# Silicon consumed when a hexafluoride is reduced by the substrate

A hexafluoride $\mathrm{MF_6}$ (M = W or Mo) that is reduced by a silicon substrate deposits its metal and carries silicon off as fluorides. How much silicon is lost? Answer each **Predict** before reading on.

## The model

The model has two solids, two product gases and these premises:

- The hexafluoride is reduced completely. The solids are pure metal and pure silicon, the latter in excess. Silicides and lower metal fluorides are excluded.
- The fluorine leaves as the ideal gases $\mathrm{SiF_4}$ and $\mathrm{SiF_2}$, which reach equilibrium with the silicon at fixed temperature $T$ and pressure. The solids have unit activity.
- $y$ is the mole fraction of $\mathrm{SiF_2}$ among the two silicon fluorides. $P$ is the sum of their partial pressures divided by the standard pressure of 1 bar.

## Twelve fluorine atoms

Six is not divisible by four, so two $\mathrm{MF_6}$ molecules are the smallest batch whose fluorine can leave entirely as $\mathrm{SiF_4}$:

$$2\,\mathrm{MF_6}+3\,\mathrm{Si}\to 2\,\mathrm{M}+3\,\mathrm{SiF_4}.$$

Each of the three gas molecules can take up one more silicon atom:

$$\mathrm{SiF_4}+\mathrm{Si}\rightleftharpoons 2\,\mathrm{SiF_2}.\tag{1}$$

**Predict.** If $j$ of them do so, what is $\nu$, the number of silicon atoms consumed per metal atom?

There are then $3-j$ molecules of $\mathrm{SiF_4}$ and $2j$ of $\mathrm{SiF_2}$. Each holds one silicon atom, so $3+j$ silicon atoms are lost for two metal atoms. The batch has four states:

| $j$ | $\mathrm{SiF_4}$ | $\mathrm{SiF_2}$ | $y$ | $\nu$ |
|---|---|---|---|---|
| 0 | 3 | 0 | 0 | 3/2 |
| 1 | 2 | 2 | 1/2 | 2 |
| 2 | 1 | 4 | 4/5 | 5/2 |
| 3 | 0 | 6 | 1 | 3 |

In each row $y=2j/(3+j)$ and $\nu=(3+j)/2$. Since $2-y=6/(3+j)$,

$$\nu=\frac{3}{2-y}.\tag{2}$$

## From atoms to thicknesses

Define each thickness as the volume of dense solid divided by the same area $A$. Let $V_\mathrm{M}$ and $V_\mathrm{Si}$ be the molar volumes.

**Predict.** For a given metal thickness, by what factor does the silicon loss change between $y=0$ and $y=1$?

Depositing $n$ moles of metal gives $t_\mathrm{M}=nV_\mathrm{M}/A$ and removes $t_\mathrm{Si}=\nu nV_\mathrm{Si}/A$. Hence

$$\frac{t_\mathrm{M}}{t_\mathrm{Si}}=\frac{(2-y)V_\mathrm{M}}{3V_\mathrm{Si}},\tag{3}$$

and the loss doubles.

## Equilibrium selects the composition

Scale the batch up to $2n_0$ moles of $\mathrm{MF_6}$, so that $j$ varies continuously between 0 and 3. Equations (2) and (3) are unchanged. Let $\Delta G^\circ$ be the standard Gibbs energy of reaction (1) and $K=\exp(-\Delta G^\circ/RT)$, with $R$ the gas constant. Up to a constant, the Gibbs energy of gas and solids is

$$\frac{G}{n_0}=j\,\Delta G^\circ+RT\left\{(3-j)\ln[(1-y)P]+2j\ln(yP)\right\}.$$

**Predict.** If $\Delta G^\circ$ is positive, does the minimum lie at $j=0$?

It does not. On differentiating, the terms from the derivatives of the logarithms cancel, leaving

$$\frac{1}{n_0RT}\frac{dG}{dj}=\ln\frac{Py^2}{K(1-y)}=\ln\frac{4Pj^2}{K(9-j^2)}.$$

This slope rises monotonically from $-\infty$ at $j=0$ to $+\infty$ at $j=3$. There is therefore one minimum, inside the interval, where

$$\frac{Py^2}{1-y}=K.\tag{4}$$

Solving $4Pj^2=K(9-j^2)$ gives $j=3\sqrt{K/(K+4P)}$, and so

$$y=\frac{2}{1+\sqrt{1+4P/K}},\qquad \nu=\frac32\left(1+\sqrt{\frac{K}{K+4P}}\right).\tag{5}$$

## Numbers

Take a model of $\mathrm{WF_6}$ on silicon at 1300 K, with a total silicon fluoride pressure of 0.01 mbar. For reaction (1) assume a standard enthalpy of 400 kJ/mol and a standard entropy of 200 J/(mol K). Assume molar volumes of 10 cm³/mol for the metal and 12 cm³/mol for silicon. The results below belong to this model.

From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ we get 140 kJ/mol, so $K$ = 2.37 × 10⁻⁶. With $P$ = 1.00 × 10⁻⁵, the minimum lies at $j$ = 0.710, between the first two states of the small batch.

A metal film of 20 nm then costs 44.5 nm of silicon, compared with 36 nm if all the fluorine left as $\mathrm{SiF_4}$.

Compared with the loss for pure $\mathrm{SiF_4}$, the equilibrium loss is always larger, but by less than a factor of two. The plot shows $t_\mathrm{Si}$ from (3) and (5) against temperature for the 20 nm film at 0.01 mbar, with $\Delta H^\circ$, $\Delta S^\circ$ and the molar volumes held fixed. Because reaction (1) is endothermic, heating favors $\mathrm{SiF_2}$ and raises the loss from near 36 nm toward 72 nm; the example at 1300 K lies on the lower part of this rise.

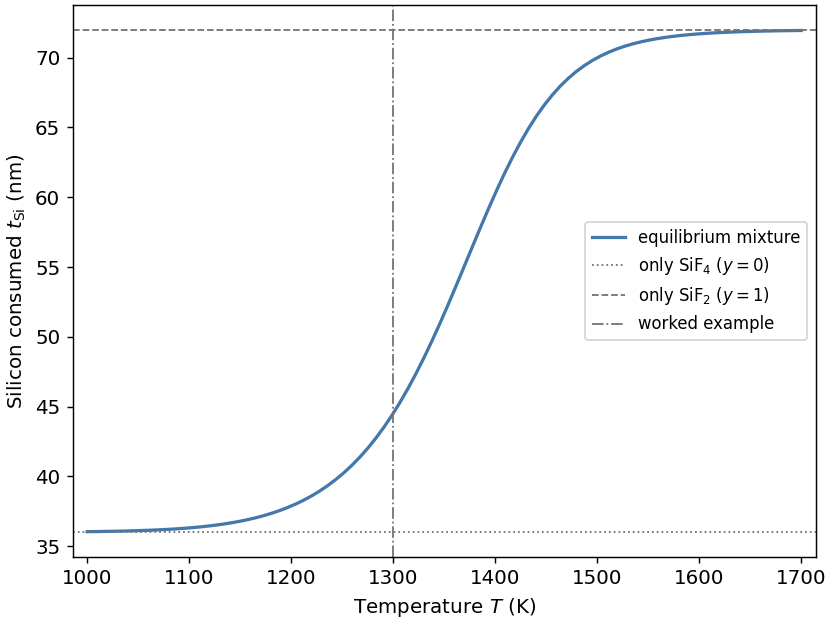

**Predict.** Does lowering the pressure save silicon?

No. By (5), $\nu$ rises from 3/2 for $P\gg K$ to 3 for $P\ll K$, because reaction (1) makes two gas molecules from one. At the same temperature:

| Silicon fluoride pressure (mbar) | $y$ | $\nu$ | $t_\mathrm{M}/t_\mathrm{Si}$ |
|---|---|---|---|
| 1 | 0.0475 | 1.54 | 0.542 |
| 0.01 | 0.383 | 1.85 | 0.449 |
| 0.0001 | 0.961 | 2.89 | 0.289 |

## Comparison with the general statement

**Predict.** Which results survive if the gas does not reach equilibrium?

Let the fluorine leave as any mixture of molecules $\mathrm{SiF}_k$ with mole fractions $x_k$. Each lost silicon atom removes on average $\bar k=\sum_k kx_k$ fluorine atoms, and each metal atom supplies six. Therefore

$$\nu=\frac{6}{\bar k},\qquad \frac{t_\mathrm{M}}{t_\mathrm{Si}}=\frac{\bar k\,V_\mathrm{M}}{6V_\mathrm{Si}}.$$

For our two gases $\bar k=4(1-y)+2y=4-2y$, which returns (2) and (3). The twelve-atom count thus reproduces the general balance, with or without equilibrium. Equilibrium with silicon supplies the value of $y$ through (4). Reaction (1) contains no metal, so within the model tungsten and molybdenum consume the same number of silicon atoms per metal atom at equal $T$ and $P$, and their thickness ratios are in the proportion of their molar volumes.